# The weak-collider efficiency for exponential energy transfer

A molecule diluted in a carrier gas dissociates when collisions lift its internal energy above a threshold. For exponentially distributed energy steps and a constant density of states near that threshold, the first-order rate coefficient in the low-pressure limit is

$$k=\beta\,k_{\rm sc},\qquad \beta=\left(\frac{a}{a+k_BT}\right)^2. \tag{1}$$

Here $a$ is the mean downward step, $T$ is the temperature, and $k_{\rm sc}$ is the rate coefficient for strong collisions, defined below. We derive Eq. (1) twice: first by solving a master equation for the steady population, then by counting the paths of a random walk. At each prompt marked **Predict**, work out an answer before reading on.

## 1. The model

Write $\theta=k_BT$. Measure the internal energy $E$ from the threshold $E_0$, so that $x=E-E_0$ is negative for a bound molecule. There are five premises.

**P1. Collisions.** The state of a molecule is specified by $x$. Collisions with the bath occur as a Poisson process whose frequency $\omega$ does not depend on $x$.

**P2. Constant density of states.** Near and above threshold the density of states is constant. The Boltzmann probability density $f$ and the equilibrium fraction $\Phi$ above threshold are then

$$f(x)=f_0e^{-x/\theta},\qquad \Phi=\int_0^\infty f(x)\,dx=f_0\theta. \tag{2}$$

The constant $f_0$ is set by normalisation over all states of the molecule and is an input to the model.

**P3. Exponential steps.** Each collision changes $x$ by an amount $\Delta$, drawn independently from a density $p(\Delta)$ that is the same at every energy. For $\Delta<0$ this density is proportional to $e^{\Delta/a}$. Thus $a$ is the mean loss in those collisions that remove energy. Upward steps are fixed by detailed balance:

$$f(x)\,p(y-x)=f(y)\,p(x-y). \tag{3}$$

**P4. Low pressure.** A molecule with $x<0$ does not react, and one that lands at $x>0$ reacts before its next collision. If its reaction rate there is $\kappa(x)>0$, it reacts first with probability $\kappa/(\kappa+\omega)$, so this premise is the limit $\omega\to0$.

**P5. Deep well.** The forms of $f$ and $p$ are continued to $x\to-\infty$, where the molecules form a thermal reservoir that reaction does not exhaust. This is the limit in which the region of constant density of states extends below threshold by many times both $a$ and $\theta$. Populations are counted per reservoir molecule, so the steady loss per unit time is $k$.

A *strong* collision draws the new energy from the Boltzmann distribution, whatever the old energy was. A fraction $\Phi$ of such collisions lands above threshold, and by P4

$$k_{\rm sc}=\omega\Phi=\omega f_0\theta. \tag{4}$$

The efficiency $\beta=k/k_{\rm sc}$ compares the two kinds of collision at the same $\omega$ and $\Phi$.

> **Predict.** What shape does detailed balance give the upward steps? Is their mean larger or smaller than $a$?

Equations (2) and (3) give $p(\Delta)=e^{-\Delta/\theta}p(-\Delta)$. The upward steps are therefore exponential too, with a smaller mean $b$. After normalisation,

$$p(\Delta)=\frac{1}{a+b}\begin{cases}e^{\Delta/a},&\Delta<0,\\ e^{-\Delta/b},&\Delta>0,\end{cases}\qquad \frac1b=\frac1a+\frac1\theta. \tag{5}$$

Two forms of the last relation will be needed:

$$\frac ba=\frac{\theta}{a+\theta},\qquad \frac b\theta=1-\frac ba=\frac{a}{a+\theta}. \tag{6}$$

A collision goes down with probability $a/(a+b)$ and up with probability $b/(a+b)$. The average over all collisions is negative:

$$\langle\Delta\rangle=\frac{b^2-a^2}{a+b}=b-a=-\frac{a^2}{a+\theta}. \tag{7}$$

## 2. First derivation: the steady master equation

### Step 1. Balance gains and losses

Let $n(x)$ be the population per unit energy. By P4 no molecule above threshold survives to collide again, so for $x<0$

$$\frac{\partial n(x)}{\partial t}=\omega\int_{-\infty}^0p(x-y)\,n(y)\,dy-\omega\,n(x).$$

The first term counts arrivals from all bound energies $y$. The second counts departures, including those that cross the threshold.

We seek a steady solution $n=fg$, where the relative population $g(x)$ is bounded and tends to 1 in the reservoir. Detailed balance turns $p(x-y)f(y)$ into $p(y-x)f(x)$, after which $f(x)$ and $\omega$ cancel:

$$g(x)=\int_{-\infty}^0p(y-x)\,g(y)\,dy,\qquad x<0. \tag{8}$$

> **Predict.** Does the Boltzmann population, $g=1$, satisfy Eq. (8)?

It does not. With $g=1$ the right side is $1-r(x)$, where

$$r(x)=\int_0^\infty p(y-x)\,dy=\frac{b}{a+b}\,e^{x/b} \tag{9}$$

is the probability that one collision carries a molecule from $x$ across the threshold. In equilibrium these departures would be balanced by molecules coming down from above. Reaction removes that supply, so the bound levels are depleted.

### Step 2. Turn the integral equation into a differential equation

Split the integral at $y=x$ into a lower and an upper part:

$$L(x)=\int_{-\infty}^xe^{-(x-y)/a}g(y)\,dy,\qquad U(x)=\int_x^0e^{-(y-x)/b}g(y)\,dy.$$

Equation (8) becomes

$$(a+b)\,g=L+U. \tag{10}$$

Because $g$ is bounded, $L$ and $U$ are continuous. Equation (10) then makes $g$ continuous, so both integrals can be differentiated.

> **Predict.** Find $L'$ and $U'$. How many derivatives of Eq. (10) will it take to eliminate both integrals?

Each derivative returns the original integral and a term from the moving limit:

$$L'=g-\frac La,\qquad U'=-g+\frac Ub.$$

There are two integrals to eliminate, so we differentiate twice. The terms in $g$ cancel the first time and survive the second:

$$(a+b)\,g'=\frac Ub-\frac La, \tag{11}$$

$$(a+b)\,g''=\frac{L}{a^2}+\frac{U}{b^2}-\frac{a+b}{ab}\,g.$$

The integrals in the last line can be regrouped into the combinations that occur in Eqs. (10) and (11):

$$\frac{L}{a^2}+\frac{U}{b^2}=\left(\frac1b-\frac1a\right)\left(\frac Ub-\frac La\right)+\frac{L+U}{ab}.$$

By Eq. (10), the final term cancels the term in $g$. By Eqs. (5) and (11), the product is $(a+b)g'/\theta$. Hence $g''=g'/\theta$, and the solutions that tend to 1 in the reservoir are

$$g(x)=1-Ce^{x/\theta}. \tag{12}$$

### Step 3. Find the condition at threshold

> **Predict.** The population above threshold is zero. Does it follow that $g$ falls to zero as $x$ approaches 0 from below?

It does not, because molecules reach the levels just below threshold by finite jumps from lower down. The boundary condition has to come from the integral equation. At $x=0$ the range of $U$ shrinks to nothing, so $U(0)=0$. Equations (10) and (11) then read $(a+b)g(0)=L(0)$ and $(a+b)g'(0)=-L(0)/a$, with all values taken from below. Eliminating $L(0)$ gives

$$g(0)+a\,g'(0)=0.$$

For Eq. (12) this means $1-C-aC/\theta=0$, so $C=\theta/(a+\theta)=b/a$ and

$$g(x)=1-\frac ba\,e^{x/\theta},\qquad g(0)=\frac{a}{a+\theta}. \tag{13}$$

We have shown that a bounded solution must have this form. To confirm that it is a solution, insert Eq. (12) into the right side of Eq. (8) and integrate:

$$\int_{-\infty}^0p(y-x)\left(1-Ce^{y/\theta}\right)dy=1-Ce^{x/\theta}-\frac{b-Ca}{a+b}\,e^{x/b}.$$

The extra term vanishes for $C=b/a$, as required.

### Step 4. Add up the crossings

> **Predict.** The rate is the integral of population times collision frequency times crossing probability. Since $f$ grows without bound as $x\to-\infty$, why does this integral converge?

The crossing probability falls faster than $f$ grows: by Eq. (5), the product $fr$ is proportional to $e^{x/a}$. Using Eqs. (9) and (13),

$$k=\omega\int_{-\infty}^0fgr\,dx=\frac{\omega f_0b}{a+b}\int_{-\infty}^0\left(e^{x/a}-\frac ba\,e^{x/b}\right)dx.$$

The integral equals $a-b^2/a=(a-b)(a+b)/a$, so $k=\omega f_0b(a-b)/a$. Divide by Eq. (4) and use Eq. (6):

$$\beta=\frac b\theta\left(1-\frac ba\right)=\left(\frac{a}{a+\theta}\right)^2.$$

This is Eq. (1). The same flux integral with $g=1$ gives the efficiency of an undepleted population:

$$\beta_1=\frac{ab}{(a+b)\,\theta}=\frac{a}{a+2\theta}. \tag{14}$$

The ratio $\beta/\beta_1=1-[\theta/(a+\theta)]^2$ is less than 1 and measures the effect of depletion.

## 3. Second derivation: reversed paths of a random walk

This route starts again from Section 1 and follows individual molecules. It uses no result of Section 2.

### Step 1. Reverse the reactive paths

At time zero let the population below threshold be $f(x)$. A molecule that reacts at its $j$th collision passes through negative energies $x_0,\dots,x_{j-1}$ and then lands at $x_j>0$. The total weight of such paths is

$$w_j=\int f(x_0)\,p(x_1-x_0)\cdots p(x_j-x_{j-1})\,dx_0\cdots dx_j,$$

where each variable runs over the range just stated.

> **Predict.** Apply Eq. (3) to the first two factors, then to the next pair, and so on. Where does $f$ end up, and what process does the new product describe?

Each application reverses one step and moves $f$ one place along the path. The integrand becomes

$$f(x_j)\,p(x_{j-1}-x_j)\cdots p(x_0-x_1).$$

This describes a walk that starts above threshold, drops below it on the first step, and stays below through step $j$. By Eq. (2), the normalised density of its starting height $x>0$ is $f(x)/\Phi=e^{-x/\theta}/\theta$. Therefore $w_j=\Phi s_j$, where $s_j$ is the probability that a walk with this thermal start is below threshold after each of its first $j$ steps.

Each added step imposes one more condition, so the $s_j$ cannot increase. They are also non-negative, and hence have a limit $s_\infty$.

To return from collision number to time, note that a collision at time $t$ is the $j$th if $j-1$ collisions came before it. By P1 the loss per unit time is

$$k(t)=\omega\Phi\sum_{j=1}^\infty e^{-\omega t}\frac{(\omega t)^{j-1}}{(j-1)!}\,s_j. \tag{15}$$

As $t$ grows, the Poisson weights move to large $j$ and $k(t)$ tends to $\omega\Phi s_\infty$. Comparison with Eq. (4) gives

$$\beta=s_\infty. \tag{16}$$

The efficiency is thus the probability that a molecule drawn from the thermal distribution above threshold is brought below it by the first collision and never returns.

### Step 2. Find the overshoot

Consider a free walk with no reaction, and let $S_j=\Delta_1+\dots+\Delta_j$ be its displacement after $j$ steps. For $d\ge0$, let $q(d)$ be the probability that it ever rises above the level $d$. If it does, it first lands at some $d+u$, where $u>0$ is the overshoot.

> **Predict.** Does the distribution of $u$ depend on how far below the level the crossing jump began?

A jump from $y\le d$ to $d+u$ has density proportional to $e^{-(d-y)/b}e^{-u/b}$. The starting point enters as a factor independent of $u$, which drops out on normalisation. Given that a first crossing occurs, the overshoot therefore has density $e^{-u/b}/b$, whatever the earlier path and the number of steps. This is the memoryless property of the exponential distribution.

### Step 3. Compare with the mirror walk

Define a mirror walk whose step density is $p(-\Delta)$. By Eq. (7) its mean step is $a-b>0$. The strong law of large numbers then implies that it passes any level $d$ with probability 1.

> **Predict.** Detailed balance says that $p(-\Delta)=e^{\Delta/\theta}p(\Delta)$. How are the probabilities of one and the same path in the two walks related?

Multiply this relation over the steps of the path. Its probability density in the mirror walk is $e^{S_j/\theta}$ times that in the original walk.

Now sum over all paths that end at their first crossing of $d$, for which $S_j=d+u$. In the mirror walk their total probability is 1. In the original walk their total probability is $q(d)$, and their overshoot has the density found in Step 2. Thus

$$1=q(d)\int_0^\infty e^{(d+u)/\theta}\,\frac{e^{-u/b}}{b}\,du=q(d)\,\frac ab\,e^{d/\theta},$$

where $1/b-1/\theta=1/a$ was used. It follows that

$$q(d)=\frac ba\,e^{-d/\theta}. \tag{17}$$

In particular, the walk never rises above its own starting point with probability $1-q(0)=a/(a+\theta)$.

### Step 4. Demand a clearance

A walk that starts at height $x>0$ has to do more than stay below its starting point. To remain below threshold it needs $S_j<-x$ for every $j\ge1$. Let $H$ be the largest of $S_1,S_2,\dots$, which is finite with probability 1 because the mean step is negative. The condition is $H<-x$.

> **Predict.** Separate the first step from all the later ones. By what factor does the probability of $H<-x$ differ from that of $H<0$?

Write $H=\Delta_1+W$, where $W$ is the largest of $0,\ \Delta_2,\ \Delta_2+\Delta_3,\dots$ The quantity $W$ is non-negative and independent of $\Delta_1$. The condition becomes $\Delta_1<-(x+W)$, which lies on the downward side of Eq. (5). Integrating that exponential tail and averaging over $W$ gives

$$\Pr(H<-x)=\frac{a}{a+b}\left\langle e^{-W/a}\right\rangle e^{-x/a}.$$

The factor in front of $e^{-x/a}$ does not depend on $x$, so it equals $\Pr(H<0)$. The value $H=0$ has zero probability because $\Delta_1$ has a density, and hence $\Pr(H<0)=1-q(0)$. Therefore

$$\Pr(H<-x)=\frac{a}{a+\theta}\,e^{-x/a}. \tag{18}$$

### Step 5. Average over the starting height

By Eq. (16), the efficiency is the average of Eq. (18) over the thermal start:

$$\beta=\frac{a}{a+\theta}\int_0^\infty\frac{e^{-x/\theta}}{\theta}\,e^{-x/a}\,dx=\left(\frac{a}{a+\theta}\right)^2.$$

This is Eq. (1) again, and the square now has a meaning. One factor $a/(a+\theta)$ is the probability that the walk never rises above its starting point. The other is the conditional probability that its highest later point lies below the threshold as well.

## 4. What each route assumes

Both routes use P1 to P5, and these premises are the range of validity of Eq. (1). They differ in what they add and in where they use the exponential form.

| | Master equation | Reversed paths |
|---|---|---|
| Added condition | A steady population with bounded $g$ that tends to 1 in the reservoir | A Boltzmann population below threshold at time zero |
| Use of detailed balance | Converts the equation for $n$ into one for $g$ | Reverses paths and relates the walk to its mirror |
| Use of the exponential steps | Makes $L'$ and $U'$ expressible through $L$, $U$ and $g$ | Gives the overshoot density and the clearance factor |
| Use of the deep well | Fixes the constant term of $g$ | Lets the walk descend without meeting a floor |
| Further result | The depletion profile | The convergence of the rate in time |

The first route assumes a steady state and proves that it is unique among bounded profiles with the given reservoir. It does not follow the approach to that state. The second route assumes an initial state and proves that the rate converges.

Step 1 of the second route does not use the shape of $p$. Hence $\beta=s_\infty\le s_1\le1$ holds for any step density that obeys Eq. (3), with the other premises unchanged.

> **Predict.** Which quantities of the second route correspond to $\beta_1$ and to $g(x)$ in the first?

At $t=0$, Eq. (15) gives $k(0)=k_{\rm sc}s_1$. A first step from height $x$ ends below threshold with probability $ae^{-x/a}/(a+b)$, whose thermal average is

$$s_1=\frac{a}{a+b}\cdot\frac{a}{a+\theta}=\frac{a}{a+2\theta}=\beta_1.$$

The efficiency therefore starts at $\beta_1$ and relaxes to $\beta$ as depletion develops. Comparing Eqs. (13) and (17) also shows that $g(x)=1-q(-x)$. The relative population at a bound energy equals the probability that a walk started there never crosses the threshold.

> **Predict.** Replace the constant density of states in P2 by one proportional to $e^{x/\varepsilon}$, with $\varepsilon>\theta$. Must either derivation be redone?

Neither must, because $\theta$ enters both through the shape of $f$. The new Boltzmann density is proportional to $e^{-x/\theta^*}$, with $1/\theta^*=1/\theta-1/\varepsilon$. Every step carries over with $\theta^*$ in place of $\theta$, giving $\beta=[a/(a+\theta^*)]^2$. Since $\theta^*>\theta$, a density of states that rises in this way lowers the efficiency at fixed $a$.

## 5. Fitting a step: a model of NF₃ in helium

Let the model molecule stand for NF₃, diluted in helium and losing one fluorine atom in a heated exhaust line. The temperature is 1200 K, the pressure is 1000 Pa, and the masses are given as 71 amu and 4 amu. Take P1 to P5 to hold under these conditions.

Two parameters are assumed: a hard-sphere collision cross-section $\sigma$ of 0.4 nm², and an equilibrium fraction $\Phi$ above threshold of 10⁻⁶. The step is fitted to a made-up reading of $k$, namely 3 s⁻¹. All the results below belong to this model and are not measured properties of NF₃.

For an ideal gas at pressure $P$, with $\mu$ the reduced mass of the colliding pair,

$$\omega=\frac P\theta\,\sigma\,\sqrt{\frac{8\theta}{\pi\mu}}.$$

Here $\theta$ is 103 meV and $\omega$ is 6.25 × 10⁷ s⁻¹. Equation (4) gives a strong-collision rate coefficient of 62.5 s⁻¹, so the reading corresponds to an efficiency of 0.0480.

> **Predict.** Invert Eq. (1). Is the fitted step larger or smaller than $\theta$?

Taking the positive square root and solving for $a$ gives

$$a=\theta\,\frac{\sqrt\beta}{1-\sqrt\beta}. \tag{19}$$

Each efficiency between 0 and 1 corresponds to one step, and $a<\theta$ when $\beta<1/4$, as it is here. The fitted step is 29.0 meV, or 234 cm⁻¹ as a wavenumber. The other quantities follow from it:

| Quantity | Equation | Value |
|---|---|---|
| Mean upward step $b$ | (5) | 22.6 meV |
| Mean step over all collisions, $\langle\Delta\rangle$ | (7) | −6.35 meV |
| Relative population at threshold, $g(0)$ | (13) | 0.219 |
| Undepleted efficiency $\beta_1$ | (14) | 0.123 |

Leaving out depletion would overestimate the rate by a factor of 2.56 at this step size. The table also shows that $a$ and $-\langle\Delta\rangle$ are different quantities. Combining Eqs. (1) and (7) expresses the efficiency through the latter:

$$\frac{\beta}{1-\sqrt\beta}=-\frac{\langle\Delta\rangle}{\theta}.$$

Suppose now that the reservoir drains at the steady rate and the fragments do not recombine, so that the surviving fraction is $e^{-kt}$. Reducing it to 0.01 takes 1.54 s in the model. Strong collisions would give 0.0736 s, shorter by the factor $\beta$.

> **Predict.** Double the assumed $\Phi$ while keeping the same reading of $k$. Does the fitted step halve?

The efficiency halves, but Eq. (19) gives a step of 18.9 meV, which is more than half the previous value. For small changes the sensitivity is

$$\frac{d\ln a}{d\ln\beta}=\frac{1}{2\,(1-\sqrt\beta)},$$

which equals 0.640 at the original fit. In the limit $a/\theta\to0$ it tends to 1/2, and Eq. (1) reduces to $k=\omega\Phi\,(a/\theta)^2$. In that limit a rate reading at a known temperature determines the product $\omega\Phi a^2$, so a fitted downward step has to be quoted together with the collision frequency and the equilibrium fraction used to obtain it.

The steady efficiency $\beta$ is compared below with the undepleted efficiency $\beta_1$, both as functions of $a/\theta$, the only parameter on which they depend. Both approach 1 for large steps, but for small steps $\beta$ falls as $(a/\theta)^2$ and $\beta_1$ only as $a/(2\theta)$, so depletion matters most for the weakest collisions. The marked lines cross at the original fit, where $\beta$ is 0.0480 and $a/\theta$ is 0.280, and where the two curves differ by a factor of 2.56.

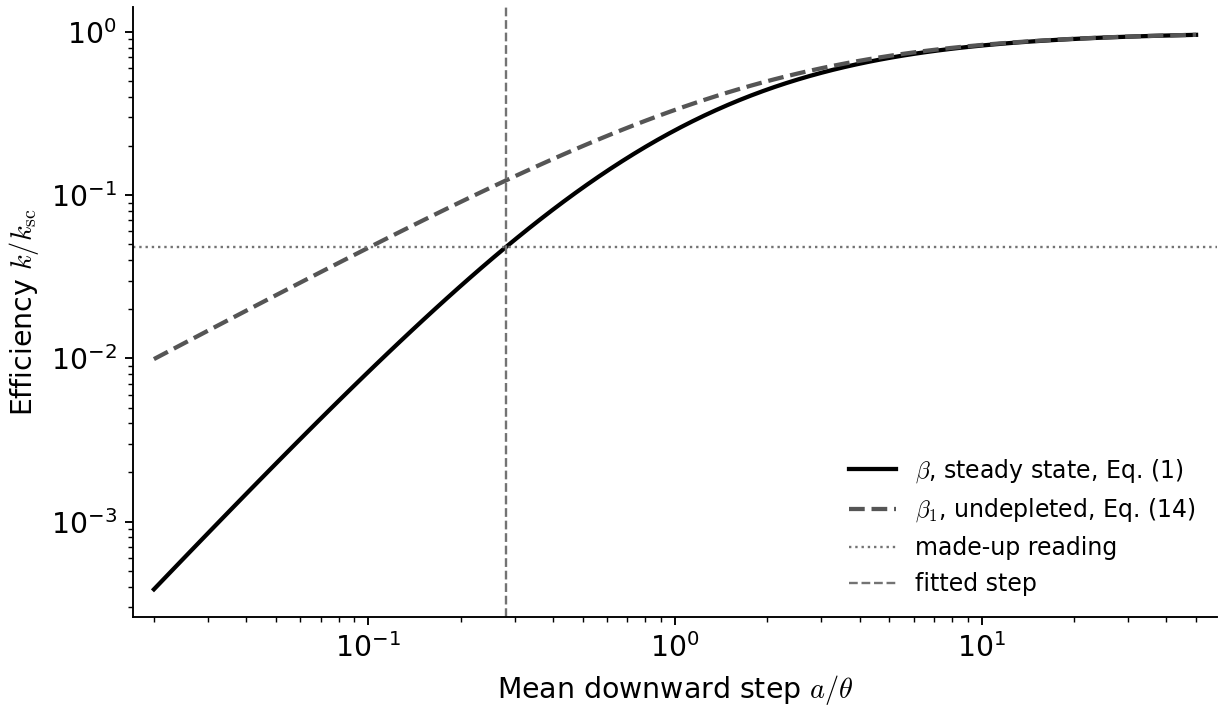

